Lecturer: An airborne base enters a resist film and neutralises the acid that exposure has left there. We want the depth x that it has neutralised after a time t. The film is flat, z is the distance below its surface, fluxes count as positive into the film, and concentrations are numbers of molecules per volume. We take five premises.

(a) At t = 0 the film holds immobile acid at a uniform concentration A₀ and no base. The film is thicker than any depth x considered.
(b) One base molecule removes one acid molecule, instantly and irreversibly. The product takes no further part.
(c) Far from the surface the air holds base at a constant concentration Cg. The flux to the surface is J = h(Cg − Cs), where Cs is the concentration in the air at the surface and h is a constant transfer velocity.
(d) At the surface, resist and air are in equilibrium. The concentration c(z) of free base in the resist obeys c(0) = K Cs, with a constant partition coefficient K.
(e) In neutralised resist the free base follows Fick's law with a constant diffusivity D.

Student: Diffusion gives smooth profiles. Why should there be a definite depth at all?

Lecturer: By (b), free base and acid cannot coexist at one point. The acid cannot move, so the base passes a plane when it has used up the acid there. The acid concentration is therefore zero for z < x and A₀ for z > x. The base profile is continuous, since a jump would drive an infinite flux, and so c = 0 at the front.

Problem 1. The flux through the neutralised layer

Lecturer: Hold the front at a fixed depth x and find the steady flux J.

Solution

Student: In a steady state d²c/dz² = 0, so the profile is the straight line c = K Cs(1 − z/x), and J = DK Cs/x. I would put Cs = Cg and be done.

Lecturer: Your flux would then grow without bound as x → 0, whereas (c) limits it to h Cg. Keep Cs as an unknown. The same flux crosses the air and the layer, so

Cg − Cs = J/h and Cs = Jx/(DK).

Adding these eliminates Cs:

J = Cg/[1/h + x/(DK)].  (1)

The air has the resistance 1/h and the layer the resistance x/(DK), and the two add. They are equal at the depth

ℓ = DK/h.

The surface concentration is Cs = Cg x/(x + ℓ), so your choice Cs = Cg is the limit x ≫ ℓ.

Problem 2. The moving front

Lecturer: Now let the front move, and suppose that the profile at each instant is the steady one for the current depth. This is the quasi-steady premise. Find x(t).

Solution

Student: An advance by dx uses up A₀ dx acid molecules per unit area, and the flux delivers J dt base molecules. Hence

A₀ dx/dt = J.  (2)

With (1) the variables separate: [1/h + x/(DK)] dx = (Cg/A₀) dt. Integration from x = 0 at t = 0 gives

x/h + x²/(2DK) = Cg t/A₀.  (3)

But the layer's resistance was x/(DK). Why should a half appear in it now?

Lecturer: Each slice of resist needs the same amount of base, and while the slices are neutralised the layer's resistance rises linearly from zero to x/(DK). Its mean over the slices is half the final value. Now multiply (3) by h/ℓ:

x/ℓ + (x/ℓ)²/2 = t/τ, with τ = DK A₀/(h² Cg).

The positive root is

x = ℓ[√(1 + 2t/τ) − 1].  (4)

Problem 3. From linear to square-root growth

Lecturer: Find the early and late forms of (4), and the depth at which one gives way to the other.

Solution

Student: For t ≪ τ the root is 1 + t/τ to first order, and for t ≫ τ its leading term is √(2t/τ). The two forms are

x ≈ h Cg t/A₀ (early) and x ≈ √(2DK Cg t/A₀) (late).  (5)

The early form contains neither D nor K, and the late one does not contain h. They intersect at t = 2τ, at the depth 2ℓ = 2DK/h. Yet the resistances were equal at ℓ. Which depth is the crossover?

Lecturer: They answer different questions. At x = ℓ air and layer limit the present flux equally. At x = 2ℓ the two terms on the left of (3) are equal, so air and layer account for equal parts of the elapsed time. To follow the change, define the local exponent n = d(ln x)/d(ln t). From (1), (2) and (3),

n = (t/x) dx/dt = (x + 2ℓ)/(2x + 2ℓ).

It falls smoothly from 1 towards 1/2, passing 3/4 at x = ℓ and 2/3 at x = 2ℓ. We take 2DK/h as the crossover depth, and by (4) the front reaches it at t = 4τ.

Student: The two forms reached it at 2τ.

Lecturer: Each of them drops a positive term from the left of (3), so each overestimates the depth. At t = 2τ, equation (4) gives (√5 − 1)ℓ.

Compare the full depth (4) with its early and late forms (5), drawn on logarithmic axes in units of ℓ and τ so that no parameter remains free. The front follows the early form for t ≪ τ, approaches the late form for t ≫ τ, and stays below both throughout. The two straight lines cross at the depth 2ℓ when t = 2τ, whereas the front reaches that depth only at t = 4τ.

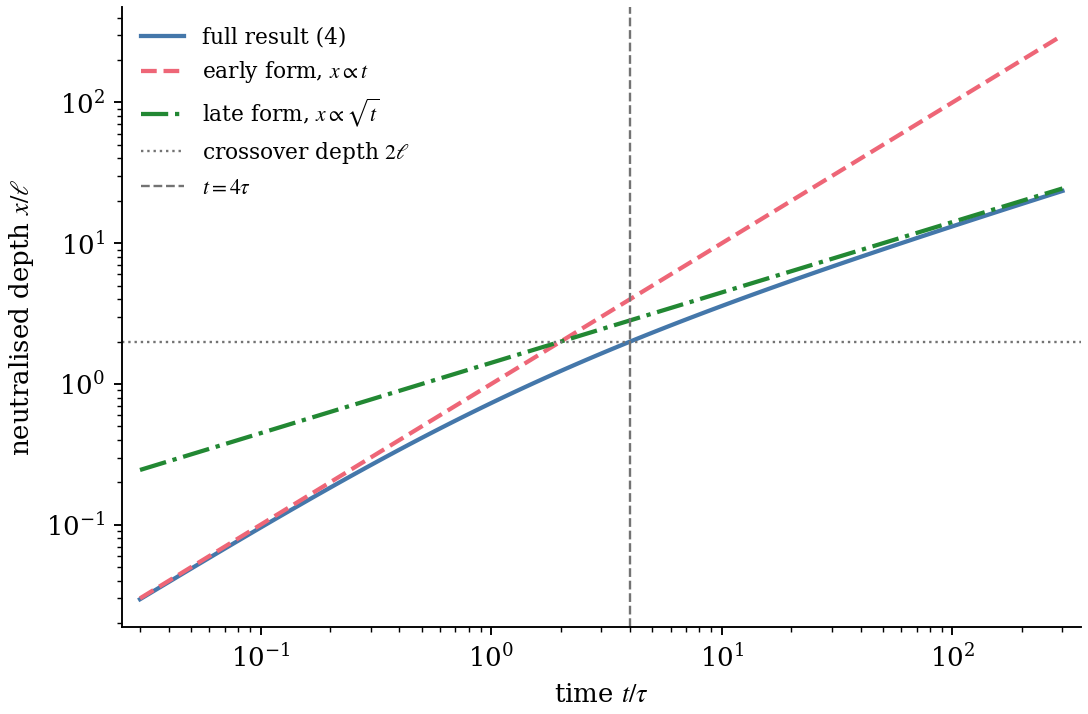

Problem 4. The error of the quasi-steady premise

Student: I still object to (2). Some of the base that enters stays dissolved behind the front, and we counted all of it as arriving there.

Lecturer: Then drop the quasi-steady premise, keep (a) to (e), and bound the error of (3).

Solution

Lecturer: For 0 < z < x the base obeys ∂c/∂t = D ∂²c/∂z². The flux −D ∂c/∂z equals J at the surface and A₀ dx/dt at the front, and these two values may now differ. Define

w(z) = 1/h + z/(DK),
G(x) = ∫₀ˣ w dz = x/h + x²/(2DK),
M(t) = ∫₀ˣ w c dz.

Differentiate M with respect to time.

Student: The moving upper limit contributes nothing, because c = 0 there. I insert the diffusion equation and integrate by parts, using D dw/dz = 1/K:

dM/dt = [w D ∂c/∂z]₀ˣ − [c]₀ˣ/K = −w(x) A₀ dx/dt + J/h + Cs.

By (c), J/h + Cs = Cg. Also w(x) dx/dt = dG/dt, and both G and M start at zero, so

Cg t = A₀ G(x) + M.  (6)

That is (3) with an extra term. But I cannot evaluate M without the profile.

Lecturer: You can bound it. The maximum principle for the diffusion equation puts the largest value of c on a boundary, and at the front c is zero. A surface value above K Cg would make J negative, so c would rise into the film and that value could not be the maximum. Thus 0 ≤ c ≤ K Cg, which gives 0 ≤ M ≤ K Cg G(x). Then (6) yields

A₀ G(x)/Cg ≤ t ≤ (1 + ε) A₀ G(x)/Cg, with ε = K Cg/A₀.  (7)

The time to reach a given depth is at least that of (3), and exceeds it by at most the fraction ε. So (3) holds under premises (a) to (e) when ε ≪ 1.

Problem 5. Ammonia during the post-exposure delay

Lecturer: A wide area of a model chemically amplified resist is exposed uniformly at 248 nm and then waits for its bake. The air is an ideal gas at T = 295 K and p = 100 kPa, with an ammonia mole fraction y of 10 ppb (parts in 10⁹). The assumed parameters of the model are

A₀ = 1.0 × 10¹⁹ cm⁻³,
h = 0.5 cm/s,
D = 1.0 × 10⁻⁹ cm²/s,
K = 1000,
film thickness 500 nm.

The results will belong to this model. Find the crossover depth, and the neutralised depth after delays of 60 s, 600 s and 3600 s.

Solution

Student: With Boltzmann's constant kB, the ideal gas law gives Cg = yp/(kB T) = 2.46 × 10¹¹ cm⁻³. Then ε = 2.46 × 10⁻⁵, so by (7) I may use (3). The scales are ℓ = 20 nm and τ = 163 s. The crossover depth is 2ℓ = 40 nm, reached after 652 s. Equations (4) and (5) give:

After 60 s: x = 6.36 nm, n = 0.88; early form 7.37 nm, late form 17.2 nm.
After 600 s: x = 37.8 nm, n = 0.67; early form 73.7 nm, late form 54.3 nm.
After 3600 s: x = 114 nm, n = 0.57; early form 442 nm, late form 133 nm.

All three depths lie within the film, as (a) requires. The early form is the closer one at the shortest delay and the late form at the longest. But I distrust these small depths. After 600 s the diffusion length √(Dt) is 7750 nm, more than the film thickness. Why is any acid left?

Lecturer: The diffusion length takes no account of the base that the acid consumes. The free base has a concentration of at most εA₀, and it must neutralise acid at the concentration A₀. In terms of ε the late form reads √(2εDt), so the front stays below the fraction √(2ε) = 0.00701 of the diffusion length.

Problem 6. The permitted delay and ammonia level

Lecturer: In the model the acid catalyses the reaction of the bake, so the neutralised layer stays unreacted. Assume that the process tolerates such a layer up to xₘ = 10 nm. Find the permitted delay tₘ in the air of Problem 5, and the ammonia level that permits a delay of 1800 s.

Solution

Student: Equation (3) fixes the product of concentration and time:

Cg tₘ = A₀[xₘ/h + xₘ²/(2DK)] = 2.50 × 10¹³ s/cm³.

At 10 ppb this gives tₘ = 102 s. For a delay of 1800 s the mole fraction must fall to 0.566 ppb. By the left inequality of (7), dissolved base cannot carry the front past xₘ within these limits. But would halving D not gain as much time as halving the ammonia level?

Lecturer: Halving Cg doubles tₘ, while halving D doubles just the second term in the bracket. The first term makes up the fraction f = 2ℓ/(2ℓ + xₘ) = 0.80 of the bracket. Halving D therefore multiplies tₘ by 2 − f = 1.2, and halving h multiplies it by 1 + f = 1.8. The tolerated depth lies below the crossover depth 2DK/h, so in this model transfer through the air sets the larger part of the permitted delay.